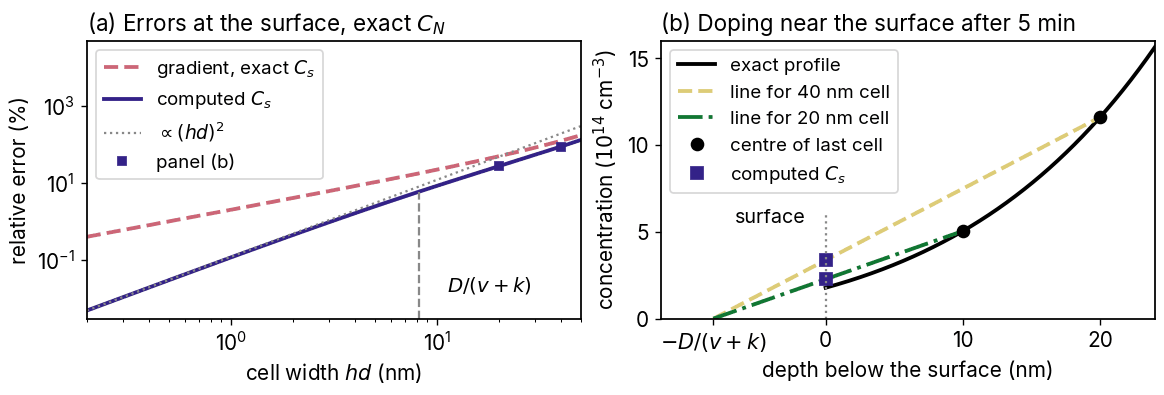

**Claim.** "A surface gradient taken from one side only has an error proportional to the cell width. The surface concentration is computed with such a gradient, so its error must shrink at the same rate: cells ten times narrower, error ten times smaller."

**What limits it: the left half of panel (a).** The dashed curve tests the one-sided gradient with the exact surface concentration put in: the rise from there to the centre of the last cell, divided by half the cell width $hd$. From a cell width of 0.2 nm to 2 nm, its error rises by one decade, as the claim says. The solid curve, the error of the computed surface concentration $C_s$, climbs almost the full distance between two labelled ticks. Check how many powers of ten that is.

Panel (b) shows where the extra power comes from. It describes a model of a growing doped crystal, with values roughly like those for phosphorus in silicon, after the dopant gas has been switched off. Dopant diffusing up to the surface must then supply both the newly grown material and the loss to the gas:

$$D\,\frac{dC}{dy}=(v+k)\,C_s ,$$

with depth $y$, diffusivity $D$, growth speed $v$ and loss velocity $k$. A straight line obeying this condition reaches zero at a distance $L=D/(v+k)$ outside the crystal, whatever the value of $C_s$. That is why the two broken lines share their left end. The scheme joins this fixed point to the concentration at the centre of the last cell and reads off $C_s$ where the line passes the surface. Value and slope are found together, so the slope, $C_s/L$, has the same relative error as $C_s$. The dashed curve's gradient is never used.

Now imagine the true tangent at the surface, which starts from the same fixed point. At the cell centre, the curved profile lies above it by a gap that grows as $(hd)^2$ for small cells. The two plotted errors use this gap differently:

- With the exact $C_s$ held fixed, the gradient's error is the gap divided by $hd/2$, which leaves one power of $hd$.
- The error of the computed $C_s$ is the gap times the lever ratio $L/(L+hd/2)$, which is close to 1 for small cells. Both powers survive.

The relative errors therefore differ by the factor

$$\frac{\text{solid curve}}{\text{dashed curve}}=\frac{hd/2}{L+hd/2}.$$

Test it at 1 nm. The dashed curve reads about 2%, and $L$ is about 8 nm, so the solid curve should lie at $2\%\times0.5/8.5\approx0.12\%$. Look just above the $10^{-1}$ tick.

**Where the gain weakens.** In panel (b), the squares for the 40 nm and 20 nm cells lie about 1.6 and 0.5 units above the surface end of the black curve. Halving the cell cuts the error by about three, not four. Here $hd/2$ exceeds $L$, the lever ratio is well below 1, and the solid curve in (a) has dropped below the dotted square law.

All this concerns the surface formula alone, since the cell-centre concentration was taken from the exact profile. In a full simulation that value carries an error of its own.